# Static Lindhard function in 2D: the valley factor

## Premises

- Two-valley channel under a gate oxide, treated as a model. Assumed: valley degeneracy $g_v=$ 2, isotropic mass $m=$ 0.2 $m_e$, sheet density $n=$ 3 × 10¹² cm⁻².
- $T=0$, no magnetic field, non-interacting electrons, one subband. Valleys have equal minima and $\varepsilon_k=\hbar^2k^2/2m$, with $\mathbf k$ measured from each minimum.
- The perturbation couples states within a valley, not between valleys, and conserves spin.
- Sign: $\delta n(q)=\chi_0(q,0)\,U(q)$, with $U$ the potential energy of an electron. $\chi_0$ is per area and $q>0$.

## The integral, for $g$ states per $\mathbf k$

With $f_k$ the occupation of a disc of radius $\kappa$,

$$\chi_0=g\,\mathcal P\!\int\!\frac{d^2k}{(2\pi)^2}\,\frac{f_k-f_{|\mathbf k+\mathbf q|}}{\varepsilon_k-\varepsilon_{|\mathbf k+\mathbf q|}} .$$

Substituting $\mathbf k\to-\mathbf k-\mathbf q$ in the second term makes it equal to the first. Since $\varepsilon_k-\varepsilon_{|\mathbf k+\mathbf q|}=-(\hbar^2/2m)(q^2+2\mathbf k\cdot\mathbf q)$,

$$\chi_0=-\frac{g\,m}{\pi^2\hbar^2}\,J,\qquad J=\mathcal P\!\int_{k<\kappa}\frac{d^2k}{q^2+2\mathbf k\cdot\mathbf q}.$$

Angular part:

$$\mathcal P\!\int_0^{2\pi}\!\frac{d\varphi}{q^2+2kq\cos\varphi}=\begin{cases}\dfrac{2\pi}{q\sqrt{q^2-4k^2}}, & k<q/2\\ 0, & k>q/2.\end{cases}$$

The zero follows from $t=\tan(\varphi/2)$, which turns the integral into a multiple of $\mathcal P\int_{-\infty}^{\infty}dt/(t^2-c^2)=0$.

Radial part, up to the smaller of $\kappa$ and $q/2$:

$$J=\frac{\pi}{2}\left[1-\theta(q-2\kappa)\sqrt{1-(2\kappa/q)^2}\right].$$

## Attempt (WRONG)

Count spin: $g=2$. Then

$$n=2\,\frac{\pi k_w^2}{(2\pi)^2}\;\Rightarrow\; k_w=\sqrt{2\pi n},$$

$$\chi_w=-\frac{m}{\pi\hbar^2}\left[1-\theta(q-2k_w)\sqrt{1-(2k_w/q)^2}\right].$$

Wrong answer for the channel: a plateau of $-\chi_w=$ 0.835 eV⁻¹ nm⁻², ending at $2k_w=$ 0.868 nm⁻¹.

## Symptom

Put the electrons back. Equal minima mean that each valley is filled to the same radius. With radius $k_w$ the channel holds

$$2g_v\,\frac{\pi k_w^2}{(2\pi)^2}=g_v\,n,$$

that is 6.00 × 10¹² cm⁻² instead of 3 × 10¹² cm⁻².

The large-$q$ tail does not reveal the slip. For $q\gg 2k_w$ the bracket tends to $2k_w^2/q^2$, so $\chi_w\to-4mn/(\hbar q)^2$. The mended result has the same tail, because $g_v$ cancels there.

## Faulty line

"Count spin: $g=2$." Each $\mathbf k$ carries two spins in each of $g_v$ valleys, so $g=2g_v$. The one omission enters twice: in the density of states $N(0)$ and in the Fermi wavevector.

## Mended derivation

Density first:

$$n=2g_v\,\frac{\pi k_F^2}{(2\pi)^2}\;\Rightarrow\;k_F=\sqrt{2\pi n/g_v}.$$

Then $g=2g_v$ and $\kappa=k_F$ in $\chi_0=-(gm/\pi^2\hbar^2)J$:

$$\boxed{\chi_0(q,0)=-\frac{g_v m}{\pi\hbar^2}\left[1-\theta(q-2k_F)\sqrt{1-(2k_F/q)^2}\right]}$$

- **Plateau, $q\le2k_F$.** The value is $-N(0)$ with $N(0)=g_vm/\pi\hbar^2$. It does not contain $n$; the density sets where the plateau ends.
- **Check.** With $\mu=\hbar^2k_F^2/2m$, $n=g_vm\mu/\pi\hbar^2$, so the plateau equals $-dn/d\mu$.
- **Cusp.** For $q=2k_F(1+\delta)$ and $\delta\to0^+$, $\chi_0\to-N(0)\,[1-\sqrt{2\delta}\,]$. The slope is zero on the left and diverges on the right.
- **Tail.** For $q\gg2k_F$, $\chi_0\to-N(0)\,2k_F^2/q^2=-4mn/(\hbar q)^2$.

## Size of the error in the model channel

Correct plateau: $N(0)=$ 1.67 eV⁻¹ nm⁻², ending at $2k_F=$ 0.614 nm⁻¹. The slip divides the height by $g_v$ and multiplies the edge by $\sqrt{g_v}$.

| $q$ | $q$ (nm⁻¹) | $-\chi_w$ (eV⁻¹ nm⁻²) | $-\chi_0$ (eV⁻¹ nm⁻²) | $\chi_w/\chi_0$ |
|---|---|---|---|---|
| $k_F$ | 0.307 | 0.835 | 1.67 | 0.500 |
| $4k_F/\sqrt3$ | 0.709 | 0.835 | 0.835 | 1.00 |
| $2\sqrt2\,k_F=2k_w$ | 0.868 | 0.835 | 0.489 | 1.71 |
| $8k_F$ | 2.46 | 0.0540 | 0.0531 | 1.02 |

The error changes sign. On the correct plateau the response is too weak by 50.0 %. At $q=4k_F/\sqrt3$ the two curves cross. At the false edge $2k_w$ the response is too strong by 70.7 %. In the tail the ratio returns to 1.

Both responses approach the common tail $4mn/(\hbar q)^2$ from above, with the wrong $-\chi_w$ higher than the correct $-\chi_0$. The plot shows them beyond both edges, $q>2k_w$, for $g_v=$ 2, $m=$ 0.2 $m_e$ and $n=$ 3 × 10¹² cm⁻². The gap between them closes as $q$ grows, which is why the tail does not reveal the missing valley factor.

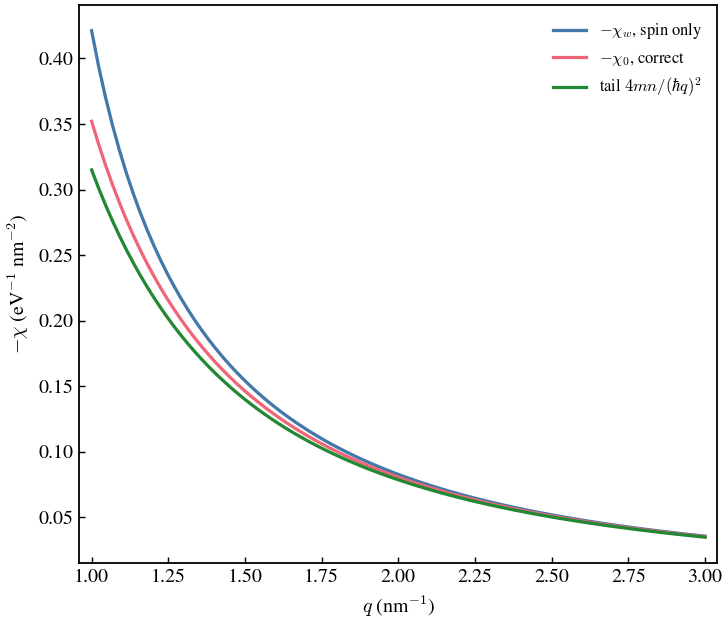

